# Salpeter correction to the total Thomson-scattered power

## Result

The free electrons of a plasma scatter laser light into a given direction. Summed over all frequencies, the scattered power is the power from uncorrelated electrons multiplied by

$$S=\frac{1}{1+a^2}+\frac{Z a^4}{(1+a^2)\left[1+a^2\left(1+ZT_e/T_i\right)\right]},\qquad a=\frac{1}{k\lambda_{De}} .$$

For $Z=1$ and $T_e=T_i$ this becomes

$$S=\frac{1+a^2}{1+2a^2},$$

which falls steadily from 1 at $a=0$ towards 1/2 as $a\to\infty$. If a density $n_{app}$ has been read from the total power with $S=1$, the electron density follows from

$$n_e=\frac{1}{\beta}\left(y-\frac12+\sqrt{y^2+\frac14}\right),\qquad y=\beta n_{app},\qquad \beta=\frac{e^2}{\varepsilon_0k_BT\,k^2}.$$

**Conventions.** SI units are used. The Debye length contains the electrons alone, $\lambda_{De}=\sqrt{\varepsilon_0k_BT_e/(n_ee^2)}$. The ions have charge $Ze$ and density $n_i=n_e/Z$. The scattering vector $\mathbf k$ is the scattered minus the incident wave vector, and $k$ is its length. In a periodic volume $V$ with $N_e$ electrons and $N_i$ ions,

$$\rho_e=\sum_{j=1}^{N_e}e^{-i\mathbf k\cdot\mathbf r_j},\qquad \rho_i=\sum_{l=1}^{N_i}e^{-i\mathbf k\cdot\mathbf R_l},\qquad S=\frac{\langle|\rho_e|^2\rangle}{N_e},\qquad \mathbf k\neq0 .$$

**Premises.**

1. The particles are classical and slow compared with light. The plasma is uniform, without drift or magnetic field, and its refractive index is taken as 1.
2. Without interaction, $\rho_e$ and $\rho_i$ are Gaussian variables. The Coulomb energy is added mode by mode to these Gaussian weights (random-phase approximation).
3. The ions are so slow that the electrons reach equilibrium at $T_e$ around each ion arrangement. The ions are distributed at $T_i$ in the free energy which the electrons supply.

## Problem 1. From scattered power to structure factor

A laser beam of power $P_0$ and wavelength $\lambda$ crosses a plasma. A detector at scattering angle $\theta$ views a length $L$ of the beam, and $\psi$ is the angle between the laser's electric field and the viewing direction. Show that the power per solid angle, summed over frequency, is

$$\frac{dP}{d\Omega}=P_0\,r_e^2\sin^2\psi\;n_eL\,S,\qquad k=\frac{4\pi}{\lambda}\sin\frac{\theta}{2},$$

where $r_e$ is the classical electron radius. The ions are taken as too heavy to radiate, and the viewed volume as large compared with the range of the correlations.

### Solution

The electrons are slow, so the Doppler shifts are small compared with the laser frequency. Both wave vectors then have length $2\pi/\lambda$, and

$$k^2=2\left(\frac{2\pi}{\lambda}\right)^2(1-\cos\theta)=4\left(\frac{2\pi}{\lambda}\right)^2\sin^2\frac\theta2 .$$

The wave reaches electron $j$ with a phase set by its position, and the path to the detector adds another. Together they give the factor $e^{-i\mathbf k\cdot\mathbf r_j}$. The field at the detector is therefore the field of one electron times $\rho_e$.

By Parseval's theorem, the integral of the spectrum over frequency equals the time average of the squared field. The total power thus contains $\langle|\rho_e|^2\rangle$ with all positions taken at the same time, and the electron motion drops out.

One electron has the Thomson cross-section $r_e^2\sin^2\psi$ per solid angle. For a beam of cross-section $A$ the intensity is $P_0/A$ and the viewed volume holds $N_e=n_eAL$ electrons. Hence

$$\frac{dP}{d\Omega}=\frac{P_0}{A}\,r_e^2\sin^2\psi\,\langle|\rho_e|^2\rangle=P_0\,r_e^2\sin^2\psi\;n_eL\,S .$$

For independent, uniformly distributed electrons the cross terms in $|\rho_e|^2$ average to zero. The $N_e$ diagonal terms remain, and $S=1$. An evaluation that assumes $S=1$ therefore returns the apparent density

$$n_{app}=n_eS .$$

## Problem 2. Electrons around frozen ions

Hold the ions fixed, so that $\rho_i$ is a given complex number. Show that $\rho_e$ is Gaussian with

$$\langle\rho_e\rangle_{\rho_i}=\frac{a^2}{1+a^2}\,Z\rho_i,\qquad \left\langle\left|\rho_e-\langle\rho_e\rangle_{\rho_i}\right|^2\right\rangle_{\rho_i}=\frac{N_e}{1+a^2}.$$

### Solution

Without interaction, $\rho_e$ is a sum of many independent phase factors. By the central limit theorem its weight is $\exp(-|\rho_e|^2/N_e)$, which gives $\langle|\rho_e|^2\rangle=N_e$.

The charge density has the Fourier component $e(Z\rho_i-\rho_e)$. The Coulomb energy is a sum over wave vectors,

$$U=\frac{1}{2\varepsilon_0V}\sum_{\mathbf k\ne0}\frac{e^2|Z\rho_i-\rho_e|^2}{k^2}.$$

It includes the self-energies of the particles, which do not depend on position and cancel on normalisation. The vectors $\mathbf k$ and $-\mathbf k$ carry complex conjugate components and describe one variable, so their two equal terms are added:

$$\frac{U_k}{k_BT_e}=\frac{e^2|\rho_e-Z\rho_i|^2}{\varepsilon_0Vk^2k_BT_e}=\frac{a^2}{N_e}|\rho_e-Z\rho_i|^2 .$$

The last step uses $N_e=n_eV$ and $a^2=n_ee^2/(\varepsilon_0k_BT_ek^2)$. The weight of $\rho_e$ is thus

$$w(\rho_e|\rho_i)=\exp\left[-\frac{|\rho_e|^2+a^2|\rho_e-Z\rho_i|^2}{N_e}\right].$$

Completing the square gives

$$|\rho_e|^2+a^2|\rho_e-Z\rho_i|^2=(1+a^2)\left|\rho_e-\frac{a^2Z\rho_i}{1+a^2}\right|^2+\frac{a^2}{1+a^2}Z^2|\rho_i|^2 .$$

The first term on the right shows the mean and the spread that were claimed. The second does not contain $\rho_e$ and is needed in the next problem.

If the ions formed a smooth background, $\rho_i$ would vanish and $S$ would be $1/(1+a^2)$. This tends to zero for large $a$: the electrons' repulsion suppresses their own density fluctuations at long wavelengths. The fluctuations of discrete ions add a second contribution to the signal, which Problem 4 derives.

## Problem 3. Ions dressed by electrons

Now let the ions move at temperature $T_i$. Show that

$$\langle|\rho_i|^2\rangle=N_i\,\frac{1+a^2}{1+a^2(1+ZT_e/T_i)} .$$

### Solution

The free energy of the electrons around a given ion arrangement follows from integrating their weight over the complex plane of $\rho_e$:

$$F(\rho_i)=-k_BT_e\ln\int w(\rho_e|\rho_i)\,d^2\rho_e .$$

The value of $\rho_i$ shifts the centre of the Gaussian and leaves its integral unchanged. What remains is the second term of the completed square,

$$F(\rho_i)=\text{const}+k_BT_e\,\frac{a^2}{1+a^2}\,\frac{Z^2|\rho_i|^2}{N_e}.$$

This energy already contains the repulsion between the ions, reduced by the electrons that gather around them. By premise 3 it acts as the potential energy of the ions, and their Boltzmann factor contains $T_i$. With the non-interacting weight $\exp(-|\rho_i|^2/N_i)$ and $Z^2/N_e=Z/N_i$, the weight of the ions is

$$\exp\left\{-\frac{|\rho_i|^2}{N_i}\left[1+\frac{ZT_e}{T_i}\,\frac{a^2}{1+a^2}\right]\right\}.$$

The mean square of a complex Gaussian variable is the inverse of the coefficient of $|\rho_i|^2$:

$$\langle|\rho_i|^2\rangle=\frac{N_i}{1+\dfrac{ZT_e}{T_i}\dfrac{a^2}{1+a^2}}=N_i\,\frac{1+a^2}{1+a^2(1+ZT_e/T_i)} .$$

The ratio $T_e/T_i$ enters because the potential has the strength $k_BT_e$ while the ions' thermal motion has the strength $k_BT_i$. At fixed $a$ and $T_i$, a higher $T_e$ lowers $\langle|\rho_i|^2\rangle/N_i$.

## Problem 4. The Salpeter structure factor

Combine the two preceding results into $S$. Find its limits, and show that for $T_e=T_i$ it decreases with $a$. For $Z=1$ and equal temperatures, find where the two terms of $S$ are equal.

### Solution

Write $\rho_e$ as its mean at given $\rho_i$ plus a deviation. The deviation averages to zero for each $\rho_i$, so there is no cross term:

$$\langle|\rho_e|^2\rangle=\frac{N_e}{1+a^2}+\frac{Z^2a^4}{(1+a^2)^2}\langle|\rho_i|^2\rangle .$$

Insert the ion fluctuations and divide by $N_e=ZN_i$:

$$S=\frac{1}{1+a^2}+\frac{Za^4}{(1+a^2)\left[1+a^2(1+ZT_e/T_i)\right]} .$$

The first term is the electrons' own thermal noise. The second comes from electrons that follow the ions. The ion mass appears in neither.

**Limits.** As $a\to0$ the first term tends to 1 and the second to 0, so $S\to1$. As $a\to\infty$ the first term vanishes and

$$S\to\frac{Z}{1+ZT_e/T_i}.$$

**Equal temperatures.** Over the common denominator the numerator is

$$1+(1+Z)a^2+Za^4=(1+a^2)(1+Za^2),$$

and one factor cancels:

$$S=\frac{1+Za^2}{1+(1+Z)a^2},\qquad \frac{dS}{d(a^2)}=-\frac{1}{[1+(1+Z)a^2]^2}<0 .$$

$S$ therefore decreases for every $Z$, from 1 towards $Z/(1+Z)$. For $Z=1$ the lower limit is 1/2.

**Equal terms.** For $Z=1$ and $T_e=T_i$ the ratio of the second term to the first is $a^4/(1+2a^2)$. It equals 1 when $a^4-2a^2-1=0$, whose positive solution is $a^2=1+\sqrt2$. The ratio increases with $a$, so below this value the electron term is the larger one, and above it the ion term.

The electron term falls and the ion term rises with $a$ until they cross at $a=$ 1.55, while their sum $S$ only declines from 1 towards 1/2. The curves show the two terms and their sum against $a$ for $Z=1$ and $T_e=T_i$.

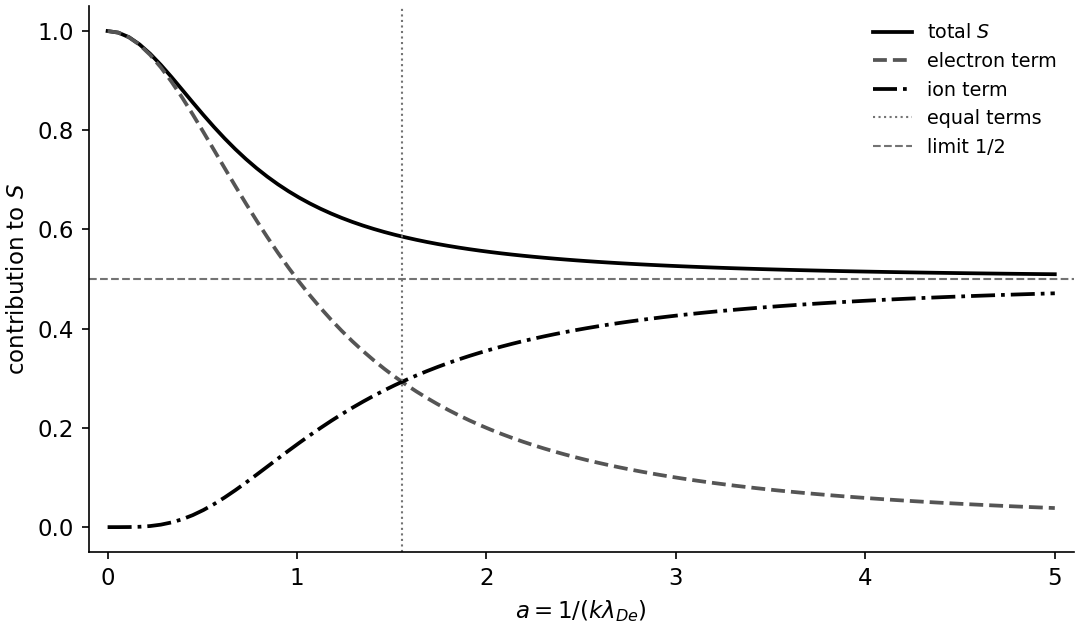

## Problem 5. Recovering the density

The total power gives $n_{app}=n_eS$, but $S$ itself depends on $n_e$. Take $Z=1$ and $T_e=T_i=T$.

(a) Solve for $n_e$ and show that $n_{app}<n_e<2n_{app}$.

(b) Show that an error in $T$ changes the result, at fixed reading and fixed $k$, by

$$\frac{d\ln n_e}{d\ln T}=-\frac{x}{1+2x+2x^2},\qquad x=a^2,$$

and that the magnitude of this slope is at most $(\sqrt2-1)/2$.

### Solution

**(a)** With $\beta=e^2/(\varepsilon_0k_BTk^2)$ one has $x=a^2=\beta n_e$. Set $y=\beta n_{app}$. Multiplying $n_{app}=n_eS$ by $\beta$ gives

$$y=\frac{x(1+x)}{1+2x}\quad\Longrightarrow\quad x^2+(1-2y)x-y=0 .$$

The product of the two roots is $-y$, which is negative, so there is one positive root. The discriminant is $(1-2y)^2+4y=1+4y^2$, and

$$x=y-\frac12+\sqrt{y^2+\frac14},\qquad n_e=\frac{x}{\beta}.$$

Since $1/2<S<1$ for finite $a>0$, the density $n_e=n_{app}/S$ lies between $n_{app}$ and $2n_{app}$.

**(b)** Differentiate the logarithm of $y(x)$:

$$\frac{d\ln y}{d\ln x}=1+\frac{x}{1+x}-\frac{2x}{1+2x}=\frac{1+2x+2x^2}{(1+x)(1+2x)} .$$

At fixed reading and $k$, both $\beta$ and $y$ vary as $1/T$. Hence $d\ln y=-d\ln T$, and $n_e=x/\beta$ gives $d\ln n_e=d\ln x+d\ln T$. Therefore

$$\frac{d\ln n_e}{d\ln T}=1-\frac{(1+x)(1+2x)}{1+2x+2x^2}=-\frac{x}{1+2x+2x^2}.$$

The magnitude can be written as $1/(2+2x+1/x)$. The sum $2x+1/x$ has its minimum $2\sqrt2$ at $x=1/\sqrt2$. The largest magnitude is thus $1/(2+2\sqrt2)=(\sqrt2-1)/2$, or 0.207. To first order, a temperature error of one percent shifts the density by at most 0.207 percent.

## Problem 6. An atmospheric nitrogen arc at 532 nm

A model nitrogen arc burns at a pressure of 101325 Pa. It is probed at 532 nm and viewed at a scattering angle of 90°. Its electrons and ions have an assumed common temperature of 10000 K, and its ions are taken as singly charged. After removal of stray light and of light scattered by bound electrons, the total power is evaluated with $S=1$. The made-up reading is $n_{app}=$ 1.2 × 10¹⁶ cm$^{-3}$.

(a) Find the electron density and the Salpeter factor.

(b) Predict the readings at 30° and 150° for the same plasma.

(c) Repeat the evaluation of the first reading for ions at an assumed 8000 K, with the electrons still at 10000 K.

### Solution

**(a) Density.** The geometry gives $k=$ 1.67 × 10⁷ m$^{-1}$. With the assumed temperature, $y=\beta n_{app}=$ 0.903. The solution of Problem 5 then yields

- $a^2=$ 1.44, or $a=$ 1.20;
- $n_e=$ 1.91 × 10¹⁶ cm$^{-3}$;
- $\lambda_{De}=$ 50.0 nm;
- $S=$ 0.629.

The product $n_eS$ returns the reading. Without the correction the density would be too low by 37.1 percent of its corrected value.

The electron term contributes 0.411 to $S$ and the ion term 0.219. The electron term is the larger, in agreement with $a^2<1+\sqrt2$. Both must be collected by the detector if the total-power formula is to apply.

The slope from Problem 5 has the magnitude 0.180 here. An error of one percent in the common temperature therefore changes the inferred density by 0.180 percent to first order, in the opposite direction.

The density can be compared with the arc pressure. For ideal gases at the common temperature, electrons and singly charged ions together exert $2n_ek_BT=$ 5270 Pa. This is 5.20 percent of the total and leaves the rest to neutral particles, so the inferred density is compatible with the stated pressure.

**(b) Other angles.** The plasma, and with it $\lambda_{De}$, stays the same. The angle changes $k$, and $a$ varies as $1/\sin(\theta/2)$. The predicted readings are $n_eS$:

| Angle (degrees) | $a$ | $S$ | $n_{app}$ (cm$^{-3}$) |
|---|---|---|---|
| 30 | 3.27 | 0.522 | 9.96 × 10¹⁵ |
| 90 | 1.20 | 0.629 | 1.20 × 10¹⁶ |
| 150 | 0.877 | 0.697 | 1.33 × 10¹⁶ |

The apparent density rises with the angle although the electron density is fixed. Each reading, inserted with its own $k$ into the formula of Problem 5, returns the same $n_e$. Two angles thus provide a consistency test of the model and its assumed temperature.

**(c) Colder ions.** Let $q=T_e/T_i$, and define $\beta$ with $T_e$. For $Z=1$, the condition $y=xS$ becomes

$$x^3+(1+q)(1-y)x^2+\left[1-(2+q)y\right]x-y=0 .$$

The first coefficient is positive and the last is negative. If $y\ge1$, the quadratic coefficient is zero or negative and the linear one is negative. If $y<1$, the quadratic coefficient is positive, and the linear one may have either sign. In every case the nonzero coefficients change sign once. Descartes' rule of signs then gives one positive root.

With $q=$ 1.25 the root is $x=$ 1.49, which corresponds to $n_e=$ 1.98 × 10¹⁶ cm$^{-3}$ and $S=$ 0.607. The density is 3.73 percent above the equal-temperature value. Its direction follows from Problem 3: a larger $T_e/T_i$ at fixed $a$ lowers the ion term, so more electrons are needed to produce the same total power.